## Question

I pass a mixture of SiCl₄ and H₂ over solid silicon at 1200 °C and a total pressure of 10 Torr. At low feed the gas deposits silicon. At high feed it etches silicon. Between the two there must be a feed that deposits the most, and I would like to calculate it for a gas that leaves the reactor at equilibrium.

**Data**

- The H₂ flow is fixed at 0.01 mol/s, the total pressure is fixed, and the SiCl₄ flow is varied.
- HCl and SiCl₂ are taken as the main products.
- The standard reaction Gibbs energies at this temperature are assumed model parameters, with a standard pressure $p^\circ$ of 10⁵ Pa:

| Reaction | Constant | Assumed $\Delta G^\circ$ (kJ/mol) |
|---|---|---|
| Si(s) + 2 HCl ⇌ SiCl₂ + H₂ | $K$ | −13 |
| Si(s) + 3 HCl ⇌ SiHCl₃ + H₂ | $K_3$ | −20 |
| Si(s) + 4 HCl ⇌ SiCl₄ + 2 H₂ | $K_4$ | −30 |

**What I want to know**

1. Which SiCl₄ feed pressure gives the largest deposit?
2. What fraction of the silicon fed is then deposited, and at what rate?
3. At which feed pressure does etching begin?
4. Do the answers survive if I account for the H₂ consumed, and for SiHCl₃ and unreacted SiCl₄?
5. What changes if SiHCl₃, instead of SiCl₂, is the dominant silicon product?

## Answer

**In short:** in excess H₂ the deposit is largest at a feed pressure of $\frac{3P}{32K}$, which is 0.324 Torr for your data. One third of the silicon fed is then deposited. Etching begins at $\frac{P}{4K}$, or 0.865 Torr. Accounting for the H₂ consumed moves the optimum to 0.294 Torr and the yield to 0.343. All these numbers belong to the model with the assumed Gibbs energies.

### Premises and conventions

The gases are ideal, the solid is pure silicon with unit activity, and the leaving gas is in equilibrium with it. For the first three parts I also use these premises:

- H₂ is in such excess that its partial pressure equals the total pressure $P$, and the reaction does not change the total number of moles of gas.
- HCl is the one chlorine-bearing product without silicon, and SiCl₂ is the one silicon-bearing gas at the outlet.

The second half of the first premise lets us write atom balances in partial pressures, because one common factor converts moles to pressure. The symbols are:

- $p_0$: partial pressure of SiCl₄ in the feed, before reaction
- $h$: partial pressure of HCl at equilibrium
- $s$: partial pressure of SiCl₂ at equilibrium
- $d$: silicon deposited, expressed as the partial pressure that the same number of moles of gas would have

A positive $d$ means deposition and a negative $d$ means etching. The yield is $y=d/p_0$.

### The equilibrium constant

The absolute temperature is 1473.15 K, so $RT$ is 12.2 kJ/mol. The first reaction gives

$$K=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right)=\frac{sP}{h^2}.$$

There are two moles of gas on each side, so the standard pressure cancels. The value is $K=$ 2.89. It is convenient to define

$$\kappa=\frac{K}{P},\qquad s=\kappa h^2 .$$

Here $\kappa$ has the dimension of an inverse pressure, and its value is 0.289 Torr⁻¹.

### Deposit as a function of feed

Each SiCl₄ molecule brings four chlorine atoms and one silicon atom. The balances are

$$4p_0=h+2s\quad\text{(chlorine)},\qquad p_0=s+d\quad\text{(silicon)}.$$

Inserting $s=\kappa h^2$ in the chlorine balance gives a quadratic equation,

$$2\kappa h^2+h-4p_0=0,$$

whose positive root is

$$h=\frac{\sqrt{1+32\kappa p_0}-1}{4\kappa}.$$

The chlorine balance also gives $s=2p_0-h/2$. The silicon balance then becomes $d=h/2-p_0$, or

$$\boxed{\,d(p_0)=\frac{\sqrt{1+32\kappa p_0}-1}{8\kappa}-p_0\,}$$

Both terms are pressures, as they should be.

### Part 1: the maximum

The derivative with respect to the feed pressure is

$$\frac{\mathrm{d}d}{\mathrm{d}p_0}=\frac{2}{\sqrt{1+32\kappa p_0}}-1 .$$

It equals 1 at vanishing feed, so the first SiCl₄ added is fully converted to solid silicon. It falls steadily as $p_0$ rises and passes through zero once, where the square root equals 2. That point is therefore the maximum:

$$p_0^{\max}=\frac{3}{32\kappa}=\frac{3P}{32K}.$$

With your data, $p_0^{\max}=$ 0.324 Torr.

### Part 2: yield and rate

At the maximum the pressures follow from the formulas above:

$$h=\frac{1}{4\kappa},\qquad s=\frac{1}{16\kappa},\qquad d=\frac{3}{32\kappa}-\frac{2}{32\kappa}=\frac{1}{32\kappa}.$$

Numerically, HCl is at 0.865 Torr, SiCl₂ is at 0.216 Torr, and the deposit corresponds to 0.108 Torr. The yield is

$$y=\frac{1/(32\kappa)}{3/(32\kappa)}=\frac13 .$$

The equilibrium constant has cancelled. The overall conversion at the maximum can be written with whole numbers: three SiCl₄ and four H₂ give one Si(s), two SiCl₂ and eight HCl. Of three silicon atoms fed, one is deposited and two leave as SiCl₂.

For the rate, note that $d/P$ is the number of moles of silicon deposited per mole of H₂ fed, within the excess-H₂ premise. Multiplying by the H₂ flow gives

$$\dot n_{\mathrm{Si}}=\dot n_{\mathrm{H_2}}\frac{d}{P}=\frac{\dot n_{\mathrm{H_2}}}{32K},$$

which is 1.08 × 10⁻⁴ mol/s.

### Part 3: where etching begins

Setting $d=0$ in the boxed formula gives

$$\sqrt{1+32\kappa p_0}=1+8\kappa p_0 .$$

Squaring leaves $32\kappa p_0=16\kappa p_0+64\kappa^2p_0^2$. Apart from $p_0=0$, the solution is

$$p_0^{\mathrm{etch}}=\frac{1}{4\kappa}=\frac{P}{4K}.$$

This is 0.865 Torr. The position of the maximum relative to the onset of etching is

$$\frac{p_0^{\max}}{p_0^{\mathrm{etch}}}=\frac{3/(32\kappa)}{1/(4\kappa)}=\frac38 ,$$

or 0.375. At the onset the net conversion is SiCl₄ + H₂ → SiCl₂ + 2 HCl, which neither adds nor removes solid silicon.

The boxed formula gives these values around the maximum:

| Feed relative to optimum | $p_0$ (Torr) | $d$ (Torr) | $d/p_0$ |
|---|---|---|---|
| 1/2 | 0.162 | 0.0892 | 0.550 |
| 1 | 0.324 | 0.108 | 0.333 |
| 2 | 0.649 | 0.0630 | 0.0972 |
| 3 | 0.973 | −0.0379 | −0.0390 |

Doubling the feed beyond the optimum lowers the deposit, and tripling it causes etching. The yield itself has no maximum at the optimum: it falls as the feed rises. What peaks is the product of feed and yield.

### Part 4: accounting for the H₂ consumed

Now drop the excess-H₂ premise, but keep HCl and SiCl₂ as the products. Let $u$ be the ratio of HCl to H₂ in the leaving gas. The equilibrium condition makes the ratio of SiCl₂ to H₂ equal to $Ku^2$.

For each mole of H₂ leaving, the hydrogen balance requires $1+u/2$ moles of H₂ in the feed. Let $a$ be the moles of SiCl₄ fed, and $\delta$ the moles of silicon deposited, each per mole of H₂ fed. The chlorine and silicon balances give

$$a=\frac{u+2Ku^2}{4(1+u/2)},\qquad \delta=\frac{u-2Ku^2}{4(1+u/2)} .$$

The derivative of $a$ with respect to $u$ has the sign of $1+4Ku+Ku^2$, which is positive. A larger feed therefore means a larger $u$, and we may look for the maximum in $u$. The derivative of $\delta$ has the sign of $1-4Ku-Ku^2$. Its positive zero is

$$u=S-2,\qquad S=\sqrt{4+\frac1K}.$$

The sign changes from positive to negative there, so this is the maximum. Since $1/K=S^2-4=(S-2)(S+2)$, we have $2Ku=2/(S+2)$, and the yield becomes

$$y=\frac{\delta}{a}=\frac{1-2Ku}{1+2Ku}=\frac{S}{S+4}=\frac13+\frac{1}{36K}+\dots$$

The value 1/3 is thus the limit of large $K$. In that limit $u$ tends to zero, which is the excess-H₂ condition.

Etching begins at $u=\frac{1}{2K}$, where $a=\frac{u}{2+u}$. A feed ratio $a$ corresponds to an SiCl₄ partial pressure of $Pa/(1+a)$ in the feed, so the onset pressure is $\frac{Pu}{2(1+u)}$ with this $u$.

The two treatments compare as follows:

| Quantity | Excess H₂ | H₂ consumption included |
|---|---|---|
| HCl/H₂ at the maximum | 0.0865 | 0.0847 |
| SiCl₄/H₂ in the feed at the maximum | 0.0324 | 0.0303 |
| Feed pressure at the maximum (Torr) | 0.324 | 0.294 |
| Yield at the maximum | 0.333 | 0.343 |
| Deposition rate (mol/s) | 1.08 × 10⁻⁴ | 1.04 × 10⁻⁴ |
| Feed pressure at onset of etching (Torr) | 0.865 | 0.737 |
| Ratio of the two feed pressures | 0.375 | 0.398 |

The optimum feed pressure is lowered by 9.4 percent. For setting the feed in this model, use the right-hand column.

How does the H₂ consumed change the deposit as the feed rises? The plot shows the silicon deposited per mole of H₂ fed against the SiCl₄ feed pressure in both treatments, at 1200 °C and a total pressure of 10 Torr. The curves start together, but with H₂ consumption included the maximum is lower and comes at a smaller feed, and etching, where the curve falls below zero, also begins earlier.

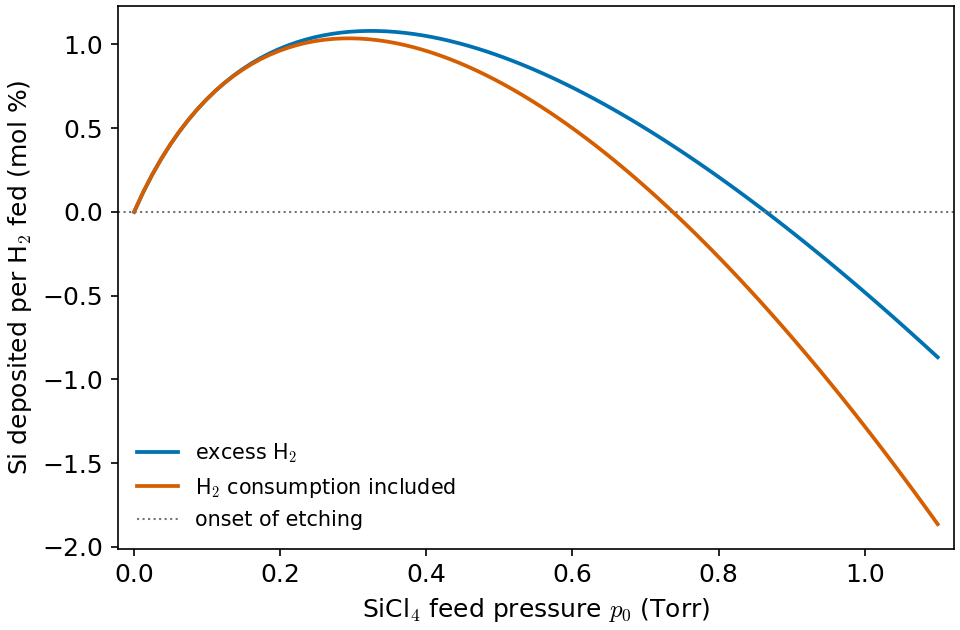

The total pressure does not enter $a$, $\delta$ or $y$. With SiCl₂ as the silicon product, changing $P$ at fixed temperature leaves the optimum SiCl₄/H₂ ratio where it was and scales the feed pressure in proportion to $P$.

### Part 4: SiHCl₃ and unreacted SiCl₄

Return to excess H₂, so that $u=h/P$, and admit the other two silicon gases. Their constants are $K_3=$ 5.12 and $K_4=$ 11.6. Each of these reactions lowers the number of moles of gas by one, so the standard pressure stays in the expressions:

$$\frac{p_{\mathrm{SiHCl_3}}}{P}=b_3u^3,\qquad \frac{p_{\mathrm{SiCl_4}}}{P}=b_4u^4,\qquad b_i=K_i\frac{P}{p^\circ}.$$

At the maximum found in Part 1, the ratio of SiHCl₃ to SiCl₂ is 0.0020, and that of SiCl₄ to SiCl₂ is 4.0 × 10⁻⁴. Both are below one percent, which is consistent with the premise that SiCl₂ dominates.

To see the effect on the result, repeat the balances with all three silicon gases:

$$\frac{4p_0}{P}=u+2Ku^2+3b_3u^3+4b_4u^4,\qquad \frac{4d}{P}=u-2Ku^2-b_3u^3 .$$

Residual SiCl₄ drops out of the second expression, because it carries silicon and chlorine in the same proportion as the feed. The maximum lies at the positive root of $1-4Ku-3b_3u^2=0$:

$$u=\frac{2K}{3b_3}\left(\sqrt{1+\frac{3b_3}{4K^2}}-1\right).$$

This gives a feed pressure of 0.3241 Torr, compared with 0.3244 Torr from the simple formula. The yield is 0.3332, within one percent of 1/3.

### Part 4: sensitivity to the assumed Gibbs energy

Since $p_0^{\max}\propto 1/K$ in excess H₂, raising the assumed $\Delta G^\circ$ of the SiCl₂ reaction by 1 kJ/mol multiplies the optimum feed pressure by 1.09. The onset of etching moves by the same factor. The yield of 1/3 and the ratio 3/8 do not move.

### Part 5: SiHCl₃ as the dominant silicon product

Suppose instead that SiHCl₃ is the one silicon-bearing gas at the outlet, again in excess H₂. Let $s$ now be its partial pressure. Equilibrium gives

$$s=\lambda h^3,\qquad \lambda=\frac{K_3}{Pp^\circ},$$

where $\lambda$ has the dimension of an inverse pressure squared. The balances become

$$4p_0=h+3\lambda h^3,\qquad d=\frac{h-\lambda h^3}{4} .$$

The feed pressure rises with $h$, so we may again maximise over $h$. The condition $1=3\lambda h^2$ gives $h=1/\sqrt{3\lambda}$ and $s=h/3$. Therefore

$$p_0^{\max}=\frac h2=\frac{1}{2\sqrt{3\lambda}},\qquad d=\frac h6,\qquad y=\frac13 .$$

Etching begins when $\lambda h^2=1$, which gives $s=h$ and $p_0^{\mathrm{etch}}=1/\sqrt\lambda$. The ratio is

$$\frac{p_0^{\max}}{p_0^{\mathrm{etch}}}=\frac{1}{2\sqrt3},$$

or 0.289, instead of 0.375 for SiCl₂.

The equal yields have a common origin. Let the silicon product carry $n$ chlorine atoms, with $s\propto h^n$. Then $d=\frac{h-(4-n)s}{4}$, and the maximum requires $h=n(4-n)s$. The chlorine balance $4p_0=h+ns$ turns this into

$$p_0=\frac{n(5-n)}{4}\,s,\qquad y=1-\frac{s}{p_0}=1-\frac{4}{n(5-n)} .$$

For $n=2$ and for $n=3$ the product $n(5-n)$ equals 6, so both yields are 1/3. The position of the maximum relative to the onset of etching still depends on which product dominates.